# Equilibrium residue of carbonyl fluoride in a wet plasma exhaust

## Statement

For the hydrolysis

$$\mathrm{COF_2+H_2O\rightleftharpoons CO_2+2\,HF}$$

in an ideal-gas mixture at equilibrium at temperature $T$ and total pressure $p$, the residual mole fraction of carbonyl fluoride is

$$y\equiv y_{\mathrm{COF_2}}=\frac{y_{\mathrm{CO_2}}\,y_{\mathrm{HF}}^{2}}{K(T)\,y_{\mathrm{H_2O}}}\,\frac{p}{p_0}. \tag{1}$$

Mole fractions refer to the whole gas, water and carrier included. The constant $K=\exp(-\Delta G^\circ/RT)$ is dimensionless and belongs to the reaction as written, with standard pressure $p_0$ = 100 kPa. We write $P=p/p_0$.

In the exhaust of octafluorocyclobutane, c-C₄F₈, defined below, the residue $y$ falls when water or nitrogen is added and when the pressure is lowered. It rises with the c-C₄F₈ load. It rises with temperature if the hydrolysis is exothermic.

### Premises and notation

1. The feed has the molar flows $Q$ of c-C₄F₈, $W$ of water, $X$ of oxygen and $B$ of nitrogen, with $Q>0$, $W>0$ and $X\ge 2Q$.
2. The plasma destroys all the c-C₄F₈. The exhaust consists of COF₂, H₂O, CO₂, HF, O₂ and N₂ and of no other species.
3. The exhaust is an ideal gas and reaches chemical equilibrium in a zone with a single temperature $T$ and pressure $p$. Downstream of this zone no reaction takes place.

Complete conversion follows

$$\mathrm{C_4F_8+2\,O_2+4\,H_2O\rightarrow 4\,CO_2+8\,HF},$$

so the stoichiometric water flow is $4Q$. Define

$$\lambda=\frac{W}{4Q},\qquad m=\frac{X+B-2Q}{4Q},\qquad N=\lambda+2+m,\qquad \Phi=4QN=W+X+B+6Q. \tag{2}$$

Here $\lambda$ is the water ratio, and $m$ is the amount of nitrogen and surplus oxygen per mole of carbon. At complete conversion, $N$ is the amount of gas per mole of carbon and $\Phi$ is the total flow. The fraction of the carbon that leaves as COF₂ is $\varepsilon$, and the emitted flow of COF₂ is $J=4Q\varepsilon$.

### The residue in terms of the feed

The fraction $\varepsilon$ is the single root between $\max(0,1-\lambda)$ and 1 of

$$K\,\varepsilon\,(\lambda-1+\varepsilon)(N-\varepsilon)=4P\,(1-\varepsilon)^3,\qquad\text{and}\qquad y=\frac{\varepsilon}{N-\varepsilon}. \tag{3}$$

Three regimes follow from this equation.

**Excess water, $\lambda>1$.** With $\varepsilon_0=4P/[K(\lambda-1)N]$, the residue for $\varepsilon_0$ small compared with both 1 and $\lambda-1$ is given by the trace formula

$$y_0=\frac{4P}{K(\lambda-1)N^2}=\frac{(4Q)(8Q)^2\,P}{K\,(W-4Q)\,\Phi^2},\qquad J_0=y_0\Phi. \tag{4}$$

Its error is bounded by

$$1-\left(3+\frac{1}{\lambda-1}\right)\varepsilon_0<\frac{y}{y_0}<1, \tag{5}$$

and the same bounds hold for $J/J_0$.

**Stoichiometric water, $\lambda=1$.** With $\varepsilon_1=\sqrt{4P/(KN)}$, the residue obeys a square-root law:

$$y_1=\sqrt{\frac{4P}{KN^3}},\qquad 1-\tfrac32\,\varepsilon_1<\frac{y}{y_1}<1. \tag{6}$$

**Water deficit, $\lambda<1$.** The residue has a floor, which it approaches as $P/K\to0$:

$$y>y_{\min}=\frac{1-\lambda}{2\lambda+1+m}. \tag{7}$$

## Question

A c-C₄F₈ exhaust is treated with twice the stoichiometric water. In units of the reference flow of c-C₄F₈, the feed is $Q$ = 1, $W$ = 8, $X$ = 4 and $B$ = 98. Hence $\lambda$ = 2, $m$ = 25, $N$ = 29 and $\Phi$ = 116. The equilibrium zone is at $T$ = 1500 K and $p$ = 100 kPa.

The hydrolysis is described by a model with an assumed standard enthalpy $\Delta H^\circ$ = −80 kJ/mol and an assumed standard entropy $\Delta S^\circ$ = 110 J/(mol K), both independent of temperature, so that

$$\ln K=\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}. \tag{8}$$

Every number that depends on these two parameters is a result of the model. In which direction, and by what factor, does the residue change when one of the following changes is made, all other flows and conditions being kept?

1. The water flow is doubled.
2. The pressure is lowered to 1 kPa.
3. The nitrogen flow is doubled.
4. The temperature is raised to 1800 K.
5. The c-C₄F₈ flow is raised by half.
6. The water flow is halved.
7. The water flow is cut to $W$ = 3.6, below the stoichiometric flow.

**Answer.** Changes 1, 2 and 3 lower the residue, multiplying it by 0.292, 0.0100 and 0.294. Changes 4 and 5 raise it by factors of 2.91 and 6.41. Changes 6 and 7 remove the water excess and raise it by factors of 5.23 × 10⁴ and 2.57 × 10⁸.

## Proof of the statement

### Element balances

Take one mole of carbon as the basis. The feed brings with it 2 moles of fluorine atoms, $2\lambda$ moles of hydrogen atoms and $\lambda+X/(2Q)$ moles of oxygen atoms.

If $\varepsilon$ moles of carbon are in COF₂, the carbon balance leaves $1-\varepsilon$ moles of CO₂. The fluorine balance leaves $2(1-\varepsilon)$ moles of HF. The hydrogen balance then leaves $\lambda-(1-\varepsilon)$ moles of water. These four species hold

$$\varepsilon+2(1-\varepsilon)+(\lambda-1+\varepsilon)=\lambda+1$$

moles of oxygen atoms, whatever the value of $\varepsilon$. The remaining O₂ is therefore $(X-2Q)/(4Q)$. It takes no part in the hydrolysis and is counted with the nitrogen in $m$.

| Species | Amount per mole of carbon |
|---|---|
| COF₂ | $\varepsilon$ |
| H₂O | $w=\lambda-1+\varepsilon$ |
| CO₂ | $1-\varepsilon$ |
| HF | $2(1-\varepsilon)$ |
| N₂ and O₂ | $m$ |
| Total | $n=N-\varepsilon$ |

The four reacting amounts are positive for $\max(0,1-\lambda)<\varepsilon<1$.

### Minimum of the Gibbs energy

In an ideal gas the chemical potential of species $i$ is $\mu_i=\mu_i^\circ(T)+RT\ln(y_iP)$. An increase of $\varepsilon$ runs the hydrolysis backwards. At fixed $T$ and $p$, the Gibbs energy $g$ per mole of carbon therefore changes as

$$\frac{dg}{d\varepsilon}=\mu_{\mathrm{COF_2}}+\mu_{\mathrm{H_2O}}-\mu_{\mathrm{CO_2}}-2\mu_{\mathrm{HF}}=RT\,\ln\frac{K\,y\,y_{\mathrm{H_2O}}}{y_{\mathrm{CO_2}}\,y_{\mathrm{HF}}^2\,P}.$$

One power of $P$ remains because the reaction makes three molecules out of two. Setting the derivative to zero gives (1). Inserting the tabulated amounts, each divided by $n$, gives $dg/d\varepsilon=RTf$ with

$$f=\ln\varepsilon+\ln w+\ln n-3\ln(1-\varepsilon)-\ln\frac{4P}{K}. \tag{9}$$

The condition $f=0$ is equation (3). The function $f$ tends to $-\infty$ at the lower end of the allowed interval, where $\varepsilon$ or $w$ vanishes, and to $+\infty$ as $\varepsilon\to1$. Its slope follows from

$$D\equiv\varepsilon\,\frac{\partial f}{\partial\varepsilon}=1+\frac{\varepsilon}{w}+\frac{3\varepsilon}{1-\varepsilon}-\frac{\varepsilon}{n}. \tag{10}$$

Since $n>1-\varepsilon$, the third term outweighs the fourth, and $D>1$. Thus $f$ increases throughout the interval and has a single zero, which is the minimum of $g$.

### Signs of the responses

Equilibrium is maintained under a small change of conditions if $df=0$. With $dN=d\lambda+dm$, equations (9) and (10) give

$$D\,d\ln\varepsilon=d\ln\frac{P}{K}-\frac{d\lambda}{w}-\frac{d\lambda+dm}{n}.$$

From $y=\varepsilon/(N-\varepsilon)$ we have

$$d\ln y=\frac{N}{n}\,d\ln\varepsilon-\frac{d\lambda+dm}{n}.$$

Combining the two and writing $\sigma=N/(nD)$, which is positive, we obtain

$$d\ln y=\sigma\,d\ln\frac{P}{K}-\left(\frac{\sigma}{w}+\frac{\sigma+1}{n}\right)d\lambda-\frac{\sigma+1}{n}\,dm. \tag{11}$$

The residue therefore increases with $P/K$ and decreases with $\lambda$ and with $m$. By (2), more water raises $\lambda$ and more nitrogen raises $m$, so each lowers $y$. A larger $Q$ lowers both $\lambda$ and $m$, so it raises $y$. The van 't Hoff relation $d\ln K/dT=\Delta H^\circ/(RT^2)$ shows that heating raises $y$ when $\Delta H^\circ<0$. These signs hold at every state allowed by the premises, and hence for finite changes as well.

### Excess water

For $\lambda>1$, equation (3) can be rearranged to

$$\frac{\varepsilon}{\varepsilon_0}=\frac{(1-\varepsilon)^3}{(1+t)(1-\varepsilon/N)},\qquad \frac{y}{y_0}=\frac{(1-\varepsilon)^3}{(1+t)(1-\varepsilon/N)^2},\qquad t=\frac{\varepsilon}{\lambda-1}.$$

Because $1-\varepsilon/N>1-\varepsilon$, both ratios are less than 1. This is the upper bound in (5), and it shows that $\varepsilon<\varepsilon_0$.

For the lower bound, replace $1-\varepsilon/N$ by 1, which makes both ratios smaller. Write $1/(1+t)=1-t/(1+t)$ and use $\prod_i(1-a_i)\ge1-\sum_i a_i$ for numbers $a_i$ between 0 and 1. Both ratios then exceed $1-3\varepsilon-t$. Replacing $\varepsilon$ by the larger $\varepsilon_0$ completes the proof of (5), and $J/J_0=\varepsilon/\varepsilon_0$ gives the same bounds for the emitted flow. The second form of (4) follows from $\lambda-1=(W-4Q)/(4Q)$ and $N=\Phi/(4Q)$.

### Stoichiometric water and water deficit

For $\lambda=1$ the remaining water equals the remaining COF₂, that is, $w=\varepsilon$. Equation (3) becomes

$$\left(\frac{\varepsilon}{\varepsilon_1}\right)^2=\frac{(1-\varepsilon)^3}{1-\varepsilon/N},\qquad \frac{y}{y_1}=\left(\frac{1-\varepsilon}{1-\varepsilon/N}\right)^{3/2}.$$

Both right-hand sides are less than 1, so $\varepsilon<\varepsilon_1$ and $y<y_1$. Bernoulli's inequality gives $y/y_1>(1-\varepsilon)^{3/2}\ge1-\tfrac32\varepsilon$, which proves (6).

For $\lambda<1$, the condition $w>0$ requires $\varepsilon>1-\lambda$. Since $y$ increases with $\varepsilon$ at fixed $N$, this gives (7). Using $1-\varepsilon<\lambda$ and $n>N-1$ in (3), we also find

$$w<\frac{4P\lambda^3}{K(1-\lambda)(N-1)}.$$

Thus $w\to0$ and $y\to y_{\min}$ as $P/K\to0$.

The three regimes differ in the pressure exponent $\sigma=\partial\ln y/\partial\ln p$. As $P/K\to0$, the term $\varepsilon/w$ in (10) tends to 0 for $\lambda>1$, equals 1 for $\lambda=1$, and diverges for $\lambda<1$. The exponent accordingly tends to 1, to 1/2 and to 0.

## The changes by reasoning

At the reference state the model gives $K$ = 3.40 × 10⁸ and $\varepsilon_0$ = 4.06 × 10⁻¹⁰. By (5), the trace formula is in error by a fraction less than $4\varepsilon_0$ = 1.6 × 10⁻⁹.

The second form of (4) can be read factor by factor. The numerator holds the CO₂ flow $4Q$ and the square of the HF flow $8Q$. The denominator holds the leftover water $W-4Q$ and the square of the total flow. Nitrogen makes up 84 % of that total, so a first estimate treats $\Phi$ as constant unless the nitrogen itself is changed. A prime marks a quantity after the change.

**1. Water doubled.** The CO₂ and HF flows are set by the c-C₄F₈ flow and stay as they are. The leftover water goes from $4Q$ to $12Q$, so doubling the supply triples the excess. The residue should fall to about 1/3. The added water also enlarges $\Phi$, which puts the factor below 1/3.

**2. Pressure lowered.** A lower pressure favours the side of the reaction with more molecules, which is the product side. No flow in (4) changes, so both $y$ and $J$ should fall by the factor $p'/p$ = 0.0100.

**3. Nitrogen doubled.** Nitrogen acts twice. It lowers the partial pressures of the reacting gases, which shifts the equilibrium and makes $J$ proportional to $1/\Phi$. It also spreads this smaller flow through more gas, which makes $y$ proportional to $1/\Phi^2$. If $\Phi$ doubled, $J$ would fall to 1/2 and $y$ to 1/4. The other flows do not double, so both factors lie above these estimates.

**4. Temperature raised.** At fixed pressure and feed, temperature enters through $K$ alone. The assumed enthalpy is negative, so heating lowers $K$ and raises the residue. From (4) and (8),

$$\frac{y'}{y}\approx\frac{K(T)}{K(T')}=\exp\left[\frac{\Delta H^\circ}{R}\left(\frac1{T'}-\frac1T\right)\right],$$

which is 2.91 in the model. The assumed entropy cancels from this ratio.

**5. Load raised by half.** The CO₂ flow grows by 3/2 and the square of the HF flow by 9/4. The larger load also consumes more water: the leftover falls from 4 to 2 flow units, which contributes a factor of 2. The residue should rise by about $\tfrac32\cdot\tfrac94\cdot2=\tfrac{27}{4}$. The growth of $\Phi$ puts the factor below this estimate. The oxygen still meets the premise $X\ge2Q$.

**6. Water halved.** Now $\lambda=1$, and (6) replaces (4). In (3) the product $\varepsilon(\lambda-1+\varepsilon)$ was close to $\varepsilon$ at the reference state and now equals $\varepsilon^2$. With $N$ nearly unchanged, the new fraction is about the square root of the old one. The residue should rise by about $\varepsilon_0^{-1/2}$ = 4.96 × 10⁴, where $\varepsilon_0$ is the reference value.

**7. Water deficit.** At $\lambda$ = 0.90 there is too little hydrogen to turn all the fluorine into HF. A fraction of at least $1-\lambda$ = 0.10 of the carbon stays in COF₂, whatever the value of $K$. The residue should rise by about $(1-\lambda)/\varepsilon_0$ = 2.47 × 10⁸, again with the reference value of $\varepsilon_0$.

## The changes by calculation

For each case, $\lambda$ and $N$ are found from (2) and $K$ from (8). Equation (3) is then solved numerically without the trace approximation. The equilibrium states of the model are as follows.

| Case | $\lambda$ | $N$ | $\varepsilon$ | $y$ |
|---|---|---|---|---|
| Reference | 2 | 29 | 4.06 × 10⁻¹⁰ | 1.40 × 10⁻¹¹ |
| 1. Water doubled | 4 | 31 | 1.26 × 10⁻¹⁰ | 4.08 × 10⁻¹² |
| 2. Pressure lowered | 2 | 29 | 4.06 × 10⁻¹² | 1.40 × 10⁻¹³ |
| 3. Nitrogen doubled | 2 | 53.5 | 2.20 × 10⁻¹⁰ | 4.11 × 10⁻¹² |
| 4. Temperature raised | 2 | 29 | 1.18 × 10⁻⁹ | 4.07 × 10⁻¹¹ |
| 5. Load raised by half | 1.33 | 19.8 | 1.78 × 10⁻⁹ | 8.97 × 10⁻¹¹ |
| 6. Water halved | 1 | 28 | 2.05 × 10⁻⁵ | 7.32 × 10⁻⁷ |
| 7. Water deficit | 0.900 | 27.9 | 0.100 | 0.00360 |

Division by the reference values gives the responses.

| Change | Reasoned $y'/y$ | Calculated $y'/y$ | Calculated $J'/J$ |
|---|---|---|---|
| 1. Water doubled | 0.333 | 0.292 | 0.312 |
| 2. Pressure lowered | 0.0100 | 0.0100 | 0.0100 |
| 3. Nitrogen doubled | 0.250 | 0.294 | 0.542 |
| 4. Temperature raised | 2.91 | 2.91 | 2.91 |
| 5. Load raised by half | 6.75 | 6.41 | 6.58 |
| 6. Water halved | 4.96 × 10⁴ | 5.23 × 10⁴ | 5.05 × 10⁴ |
| 7. Water deficit | 2.47 × 10⁸ | 2.57 × 10⁸ | 2.47 × 10⁸ |

Every sign agrees with the reasoning. For changes 2 and 4 the sizes agree to the figures shown. In the other cases the difference comes from the total flow:

- For changes 1 and 5, equation (4) multiplies the estimate by $(\Phi/\Phi')^2$, which is 0.875 and 0.950.
- For change 3, $\Phi$ grows by a factor of 1.84 instead of 2, and the inverse square of this factor is the calculated response.
- For change 6, equations (4) and (6) multiply the estimate by $(N/N')^{3/2}$ = 1.05.
- For change 7, equations (4) and (7) multiply it by $N/(2\lambda'+1+m)$ = 1.04.

The constant $K$ cancels from the ratio of two trace formulas at the same temperature. The factors for changes 1, 2, 3 and 5 are therefore independent of the assumed enthalpy and entropy, as long as the error allowed by (5) is small in both states. The factors for changes 4, 6 and 7 depend on the assumed parameters.

## Consequences

### Small changes

Logarithmic differentiation of (4), with (8), gives the percentage change of the residue per percent change of each parameter.

| Parameter $q$ | $\partial\ln y_0/\partial\ln q$ | At the reference state |
|---|---|---|
| c-C₄F₈ flow $Q$ | $3+4Q/(W-4Q)-12Q/\Phi$ | 3.90 |
| Water flow $W$ | $-W\,[1/(W-4Q)+2/\Phi]$ | −2.14 |
| Nitrogen flow $B$ | $-2B/\Phi$ | −1.69 |
| Oxygen flow $X$ | $-2X/\Phi$ | −0.0690 |
| Pressure $p$ | $1$ | 1 |
| Temperature $T$ | $-\Delta H^\circ/(RT)$ | 6.41 |

The four flow coefficients add up to zero, because scaling all flows together leaves $\lambda$ and $m$ unchanged. Among them, the c-C₄F₈ coefficient has the largest magnitude at the reference state.

### The pressure response depends on the water ratio

Change 2 multiplies the residue by 0.0100 at $\lambda=2$. Solving (3) for the same pressure step gives a factor of 0.100 at $\lambda=1$ and of 1.00 at $\lambda$ = 0.90. These factors correspond to the exponents 1, 1/2 and 0 derived above. By (7), no reduction of pressure can bring the residue of a water-deficient feed below $y_{\min}$.

Solving (3) for this pressure step over a range of water ratios shows where the regimes meet: the figure gives the model's residue $y$ against $\lambda$ at 100 kPa and at 1 kPa, with $T$ = 1500 K and $m$ = 25 held fixed. With a water deficit the two curves coincide on the floor $y_{\min}$, and near $\lambda=1$ they drop by many orders of magnitude. With excess water they follow the trace formula (4), and the lower pressure multiplies the residue by 0.0100.

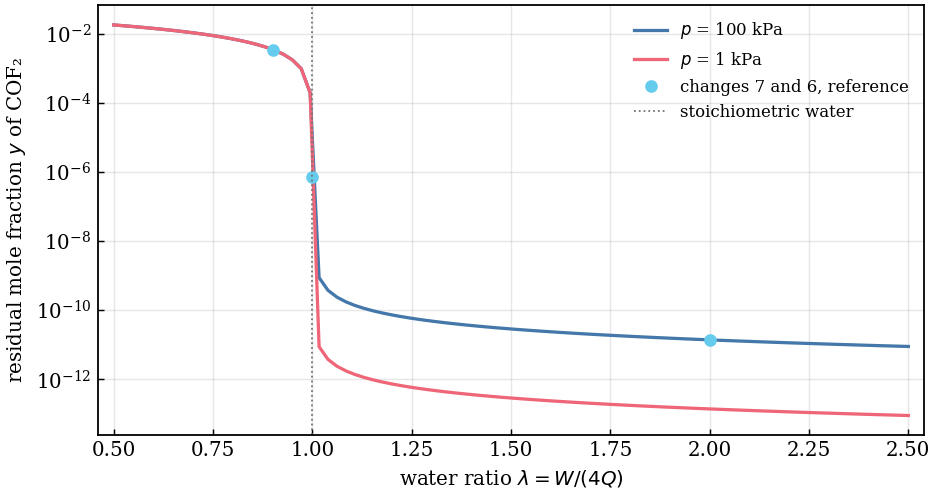

### The place of dilution matters

If the extra nitrogen of change 3 is added downstream of the equilibrium zone, premise 3 keeps $J$ fixed. The mole fraction is then multiplied by $(\Phi-J)/(\Phi'-J)$ = 0.542. The same nitrogen added upstream, at the same zone temperature and pressure, multiplies the mole fraction by 0.294 and the emitted flow by 0.542.

### Water needed to offset a higher load

At a fixed water ratio, (4) makes $y_0$ proportional to $Q^2/\Phi^2$. If the water is raised in step with the load of change 5, so that $\lambda$ stays at 2, the residue is still 2.00 times its reference value. To restore the reference value of $y_0$, the new water flow $W'$ must satisfy

$$(W'-4Q')\,(W'+X+B+6Q')^2=\left(\frac{Q'}{Q}\right)^3(W-4Q)\,\Phi^2.$$

The left side increases from zero for $W'>4Q'$, so there is one such solution. It is $W'$ = 17.1, a water ratio of 2.85. Holding the residue at its reference mole fraction against a load larger by half thus takes 2.13 times the reference water flow.